A square silicon nitride film, 1 mm on a side, is stretched like a drumhead. Along one line its tension is 1 percent stronger than across it, but that line is hidden: it makes an unknown angle $\theta$ with the film's x side. Two vibration frequencies are enough to find $\theta$, if the x side can be made slightly longer or shorter while the tensions and the other side, $L$, stay fixed. The curves are calculated for an ideal, perfectly flexible film.

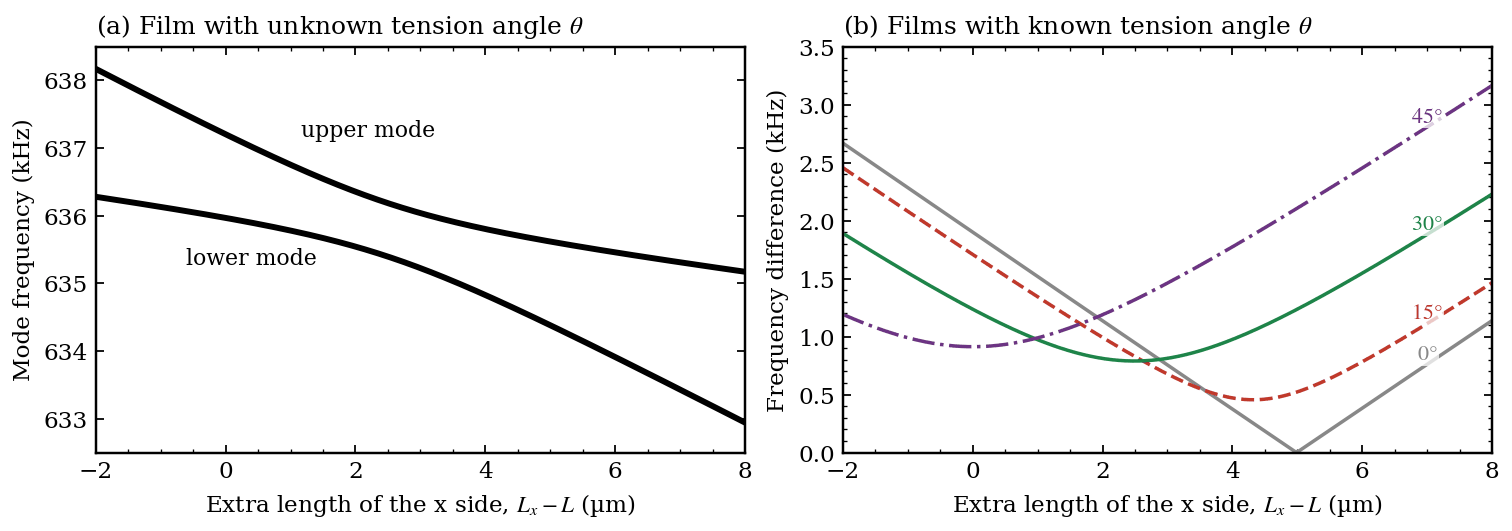

**What the narrow place means**

Two vibration patterns are involved: one has two half-waves along x and one along y, the other has these numbers exchanged. Without any coupling, their frequencies would be equal when

$$\frac{T_x}{L_x^2}=\frac{T_y}{L^2},$$

where $T_x$ and $T_y$ are the tensions along the two sides and $L_x$ is the length of the x side. A slanted pull also couples the patterns, which keeps the black curves in (a) apart. They come closest where this balance holds.

The extra 1 percent of tension contributes a share $\cos^2\theta$ along x and $\sin^2\theta$ along y. The two tensions therefore differ by $0.01\cos2\theta$, as a fraction. Lengthening the x side by a fraction $\varepsilon$ lowers $T_x/L_x^2$ by about $2\varepsilon$. Balance needs $2\varepsilon=0.01\cos2\theta$, so the narrowest place lies at

$$x_0\approx(5\ \text{µm})\cos2\theta .$$

The grey curve in (b) tests this for $\theta=0°$: look where it touches the axis.

**Reading the position**

The bottom of a shallow valley is hard to locate, but its sides are steep. Near the narrow place the gap grows almost equally in both directions, so two places with equal gaps have the minimum halfway between them.

Mark the vertical distance between the black curves at 0 µm on a strip of paper. Slide the strip to the right, through the narrow part, until the distance fits again. This happens near 5 µm, so $x_0\approx2.5$ µm.

Suppose the match is good to 0.1 kHz. Between 4 and 6 µm the gap widens by roughly 0.3 kHz per µm, so the second place is uncertain by about 0.3 µm. The midpoint moves only half as far, giving $x_0=2.5\pm0.2$ µm after rounding up. Then

$$\cos2\theta=\frac{2.5\pm0.2}{5}=0.50\pm0.04,$$

$$\theta\approx30°\pm1.3°.$$

**A second route, and why it is weaker**

The size of the smallest gap also carries the angle. It is proportional to $\sin2\theta$, and the lowest point of the purple curve in (b) gives the full value, at 45°. Measure the narrowest gap in (a) and divide it by that purple value: the ratio should be close to $\sin60°\approx0.87$.

An error of 0.1 kHz in the gap changes this ratio by about 0.11. The angle could then lie anywhere from about 25° to 39°. The sine alone would also allow angles near 60°, but for those the narrow place would lie at negative $x_0$. Position settles the matter, and does so more sharply.

**What limits a real measurement**

The ruler for the film matters more than the ruler on the graph. If the sides were measured so that $L_x-L$ was wrong by 0.5 µm throughout, $x_0$ would shift by the same amount and the angle by about 3°, more than twice the reading error. Half a micrometre is only one part in 2000 of the side.

One choice remains open even with perfect readings. Pulls slanted by $+30°$ and $-30°$ are mirror images and give identical frequencies. The curves fix how far the tension is turned from the x side, but not which way; for that, one would have to look at the shape of the vibration.